\section{The semipolar angle at which piezoelectric polarisation vanishes}

\subsection{Model and conventions}

A coherent InGaN layer lies between a thick GaN substrate and a thick GaN cap. Both GaN regions are unstrained. The unit vector $\hat{\mathbf n}$ points from the substrate into the layer, and $\theta$ is the angle between $\hat{\mathbf n}$ and the unit vector $\hat{\mathbf c}$ along the positive polar $c$ axis, with $0\le\theta\le\pi/2$. In crystal axes with $z$ along $\hat{\mathbf c}$ and $x$ in the plane of tilt,
\begin{equation}
\hat{\mathbf n}=(\sin\theta,\,0,\,\cos\theta).
\end{equation}

Strain is measured from the layer's own relaxed lattice. The misfit is taken to be equal along $a$ and $c$,
\begin{equation}
\varepsilon_m=\frac{a_{\rm GaN}-a_{\rm InGaN}}{a_{\rm InGaN}}
=\frac{c_{\rm GaN}-c_{\rm InGaN}}{c_{\rm InGaN}},
\end{equation}
so that a negative $\varepsilon_m$ means in-plane compression. Elasticity is linear and isotropic with Poisson ratio $\nu$, and the effect of the electric field on the strain is left out of the model. The piezoelectric coefficients $e_{31}$, $e_{33}$ and $e_{15}$ have the form required by wurtzite symmetry. They multiply engineering shear strain, $\gamma_{xz}=2\varepsilon_{xz}$, and contain every change of polarisation that is linear in strain.

The polarisation $\mathbf P$ is that at zero macroscopic field; the dielectric response enters through a permittivity. With no free or trapped charge at the interface, the total charge per area at the lower interface is
\begin{equation}
\sigma=-(\mathbf P_{\rm InGaN}-\mathbf P_{\rm GaN})\cdot\hat{\mathbf n}.
\label{eq:charge}
\end{equation}
The upper interface carries $-\sigma$.

The numbers below belong to a model InGaN layer. Its assumed parameters are $\nu=0.3$, $\varepsilon_m=-0.02$, $e_{31}=-0.5$~C\,m$^{-2}$ and $e_{33}=0.9$~C\,m$^{-2}$. The sign of $e_{15}$ is treated as disputed: the main calculation assumes the positive value $e_{15}=0.1$~C\,m$^{-2}$, and other assumed values are compared at the end.

\subsection{An incorrect attempt}

\textbf{The following argument is wrong in its last step, and so is its answer for the neutral interface.} The task is to find the tilt, other than $\theta=\pi/2$, at which the total interface charge vanishes.

Equal misfit along $a$ and $c$ makes the relaxed layer a uniformly scaled copy of GaN. Every in-plane direction therefore has strain $\varepsilon_m$. Mechanical equilibrium with a free top surface removes all traction on planes normal to $\hat{\mathbf n}$. The shear strains involving $\hat{\mathbf n}$ then vanish, and zero normal stress requires
\begin{equation}
\frac{\nu}{1-2\nu}\left(2\varepsilon_m+\varepsilon_{nn}\right)+\varepsilon_{nn}=0,
\end{equation}
which gives
\begin{equation}
\varepsilon_{nn}=-r\,\varepsilon_m,\qquad r=\frac{2\nu}{1-\nu}.
\label{eq:r}
\end{equation}
In any Cartesian axes the strain is thus
\begin{equation}
\varepsilon_{ij}=\varepsilon_m\left[\delta_{ij}-(1+r)\,n_i n_j\right].
\label{eq:strain}
\end{equation}
In crystal axes its components are
\begin{align}
\varepsilon_{xx}&=\varepsilon_m\left[1-(1+r)\sin^2\theta\right], &
\varepsilon_{yy}&=\varepsilon_m,\\
\varepsilon_{zz}&=\varepsilon_m\left[1-(1+r)\cos^2\theta\right], &
\varepsilon_{xz}&=-\varepsilon_m(1+r)\sin\theta\cos\theta .
\end{align}

The piezoelectric polarisation has the components
\begin{equation}
P_x=2e_{15}\varepsilon_{xz},\qquad
P_z=e_{31}(\varepsilon_{xx}+\varepsilon_{yy})+e_{33}\varepsilon_{zz},
\end{equation}
and $P_y=0$. Its normal component is $P_{\rm pz}=P_x\sin\theta+P_z\cos\theta$. Substitution of the strains gives
\begin{align}
P_{\rm pz}=\varepsilon_m\cos\theta\,\bigl\{&-2e_{15}(1+r)\sin^2\theta
+e_{31}\left[2-(1+r)\sin^2\theta\right]\nonumber\\
&+e_{33}\left[-r+(1+r)\sin^2\theta\right]\bigr\}.
\end{align}
With the abbreviations
\begin{equation}
A=2e_{31}-r e_{33},\qquad
B=(1+r)(e_{31}+2e_{15}-e_{33}),
\end{equation}
this becomes
\begin{equation}
P_{\rm pz}(\theta)=\varepsilon_m\cos\theta\left(A-B\sin^2\theta\right).
\label{eq:ppz}
\end{equation}

The attempt now argues that GaN is unstrained, so that the layer's piezoelectric polarisation supplies the whole interface charge:
\begin{equation}
\sigma(\theta)=-P_{\rm pz}(\theta)\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
Setting the bracket in \eqref{eq:ppz} to zero gives
\begin{equation}
\sin^2\theta_0=\frac{A}{B}
=\frac{2e_{31}-r e_{33}}{(1+r)(e_{31}+2e_{15}-e_{33})}.
\label{eq:theta0}
\end{equation}
For the model layer $\sin^2\theta_0=0.795$. The attempt concludes that the interface is neutral at $\theta_0=63.1^\circ$. \textbf{This conclusion is wrong.}

\subsection{The symptom}

The misfit $\varepsilon_m$ has cancelled from \eqref{eq:theta0}. The attempt therefore predicts a neutral interface at the same tilt $\theta_0$ however small the misfit is. Its claim can be tested in the limit $\varepsilon_m\to0$, with the difference in spontaneous polarisation between the two materials held fixed.

Let the spontaneous polarisations be $P_{\rm sp}^{\rm InGaN}\hat{\mathbf c}$ and $P_{\rm sp}^{\rm GaN}\hat{\mathbf c}$, referred to the same reference structure, and define
\begin{equation}
\Delta P_{\rm sp}=P_{\rm sp}^{\rm InGaN}-P_{\rm sp}^{\rm GaN}.
\end{equation}
In the limit of zero misfit the piezoelectric polarisation disappears, and definition \eqref{eq:charge} gives
\begin{equation}
\lim_{\varepsilon_m\to0}\sigma(\theta)=-\Delta P_{\rm sp}\cos\theta .
\label{eq:limit}
\end{equation}
For $\Delta P_{\rm sp}\ne0$ this charge is nonzero at every tilt below $\pi/2$, including $\theta_0$. The attempt's answer contradicts it.

\subsection{The faulty line}

The fault lies in \eqref{eq:wrong}. Absence of strain in GaN removes its piezoelectric polarisation but leaves its spontaneous polarisation in place. Definition \eqref{eq:charge} contains the difference of the total polarisations, so the correct line is
\begin{equation}
\sigma(\theta)=-\left[\Delta P_{\rm sp}\cos\theta+P_{\rm pz}(\theta)\right].
\label{eq:right}
\end{equation}
The steps up to \eqref{eq:ppz} do not use \eqref{eq:wrong} and remain valid. Equation \eqref{eq:theta0} also remains valid as a statement about $P_{\rm pz}$. Its reading as a condition on $\sigma$ holds when $\Delta P_{\rm sp}=0$.

\subsection{The mended derivation}

Two questions have to be kept apart. Let $\varepsilon_m\ne0$ and $B\ne0$.

\paragraph{Zero of the piezoelectric polarisation.}
Equation \eqref{eq:ppz} is a product. The factor $\cos\theta$ vanishes at $\theta=\pi/2$. The bracket vanishes at the angle $\theta_0$ of \eqref{eq:theta0}, provided that $0\le A/B\le1$. If $A/B$ lies outside this interval, $P_{\rm pz}$ has no zero below $\pi/2$.

\paragraph{Zero of the total interface charge.}
Insertion of \eqref{eq:ppz} into \eqref{eq:right} gives
\begin{equation}
\sigma(\theta)=-\cos\theta\left[\Delta P_{\rm sp}
+\varepsilon_m\left(A-B\sin^2\theta\right)\right].
\label{eq:sigma}
\end{equation}
The charge vanishes at $\theta=\pi/2$ and at the angle $\theta_\sigma$ given by
\begin{equation}
\sin^2\theta_\sigma
=\frac{2e_{31}-r e_{33}+\Delta P_{\rm sp}/\varepsilon_m}
{(1+r)(e_{31}+2e_{15}-e_{33})},
\label{eq:thetas}
\end{equation}
provided that the right-hand side lies between 0 and 1. Subtraction of \eqref{eq:theta0} yields the error in closed form:
\begin{equation}
\sin^2\theta_\sigma-\sin^2\theta_0=\frac{\Delta P_{\rm sp}}{\varepsilon_m B}.
\label{eq:shift}
\end{equation}

The mended result passes the test that the attempt failed. As $\varepsilon_m\to0$ at fixed $\Delta P_{\rm sp}\neq0$, the magnitude of the right-hand side of \eqref{eq:thetas} grows without bound. The neutral tilt below $\pi/2$ then ceases to exist, in agreement with \eqref{eq:limit}.

\subsection{Size of the error in the InGaN model}

Let the assumed difference in spontaneous polarisation be $\Delta P_{\rm sp}=-0.005$~C\,m$^{-2}$. Equation \eqref{eq:thetas} gives $\sin^2\theta_\sigma=0.683$ and
\begin{equation}
\theta_\sigma=55.7^\circ .
\end{equation}
The attempt's angle is too large by $7.4^\circ$.

At $\theta_0$ the piezoelectric term is zero, and \eqref{eq:right} leaves
\begin{equation}
\sigma(\theta_0)=-\Delta P_{\rm sp}\cos\theta_0 .
\end{equation}
Its value is $0.00226$~C\,m$^{-2}$, or $0.0141$ elementary charges per nm$^2$. If the thick GaN regions are field-free, continuity of the normal displacement gives the field in the layer along $\hat{\mathbf n}$,
\begin{equation}
E=\frac{\sigma}{\varepsilon_0\varepsilon_r}.
\label{eq:field}
\end{equation}
For an assumed isotropic relative permittivity $\varepsilon_r=10$, the field at $\theta_0$ is $0.0256$~V\,nm$^{-1}$. Across a layer of thickness $3$~nm the potential changes by $0.0767$~V in magnitude, where the attempt predicts no change.

Between the two angles the attempt also gets the direction of the field wrong. Equations \eqref{eq:ppz} and \eqref{eq:sigma} can be written as
\begin{align}
P_{\rm pz}&=\varepsilon_m B\cos\theta\left(\sin^2\theta_0-\sin^2\theta\right),\\
-\sigma&=\varepsilon_m B\cos\theta\left(\sin^2\theta_\sigma-\sin^2\theta\right).
\end{align}
Here $\varepsilon_m B>0$. For $\theta_\sigma<\theta<\theta_0$ the first expression is positive and the second negative. The faulty line \eqref{eq:wrong} therefore predicts $E<0$, whereas the total charge gives $E>0$.

At which tilt does the interface charge really change sign, and where does the faulty line put that change? The plot shows $\sigma(\theta)$ from \eqref{eq:right} and from \eqref{eq:wrong}, with $\nu=0.3$, $\varepsilon_m=-0.02$, and $e_{31}=-0.5$, $e_{33}=0.9$, $e_{15}=0.1$ and $\Delta P_{\rm sp}=-0.005$~C\,m$^{-2}$ held fixed. The total charge crosses zero at $55.7^\circ$ and the faulty line only at $63.1^\circ$; between these tilts the two curves have opposite signs.

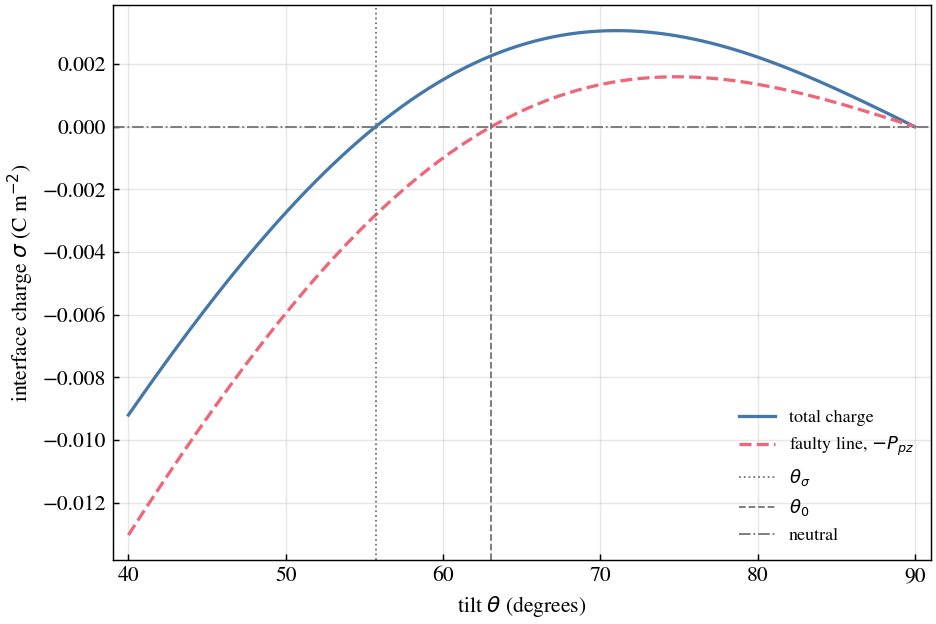

\paragraph{Dependence on the disputed coefficient.}
In this model $A<0$, so $0<A/B<1$ requires $B<A$. Solving this inequality for $e_{15}$ gives the condition for a piezoelectric zero strictly between 0 and $\pi/2$:
\begin{equation}
e_{15}<e_{15}^{(0)}=\frac{(1-r)e_{31}+e_{33}}{2(1+r)}.
\label{eq:limit0}
\end{equation}
The numerator of \eqref{eq:thetas} is also negative here. The same argument gives the condition for a neutral interface in that range:
\begin{equation}
e_{15}<e_{15}^{(\sigma)}
=\frac{(1-r)e_{31}+e_{33}+\Delta P_{\rm sp}/\varepsilon_m}{2(1+r)}.
\end{equation}
The two limits are $0.223$ and $0.290$~C\,m$^{-2}$. The following table compares three assumed values of $e_{15}$.

\begin{center}
\begin{tabular}{ccc}
\hline
$e_{15}$ (C\,m$^{-2}$) & zero of $P_{\rm pz}$ below $\pi/2$ & zero of $\sigma$ below $\pi/2$\\
\hline
$-0.1$ & $50.5^\circ$ & $45.7^\circ$\\
$0.1$ & $63.1^\circ$ & $55.7^\circ$\\
$0.25$ & none & $72.6^\circ$\\
\hline
\end{tabular}
\end{center}

Reversing the sign of $e_{15}$ from the first row to the second moves both zeros to larger tilt and widens the gap between them. In the third row $e_{15}$ lies between the two limits. The piezoelectric polarisation then has no zero below $\pi/2$, yet the interface has a neutral tilt there. For this larger positive coefficient the slip does more than shift the answer: it misses the neutral semipolar interface altogether.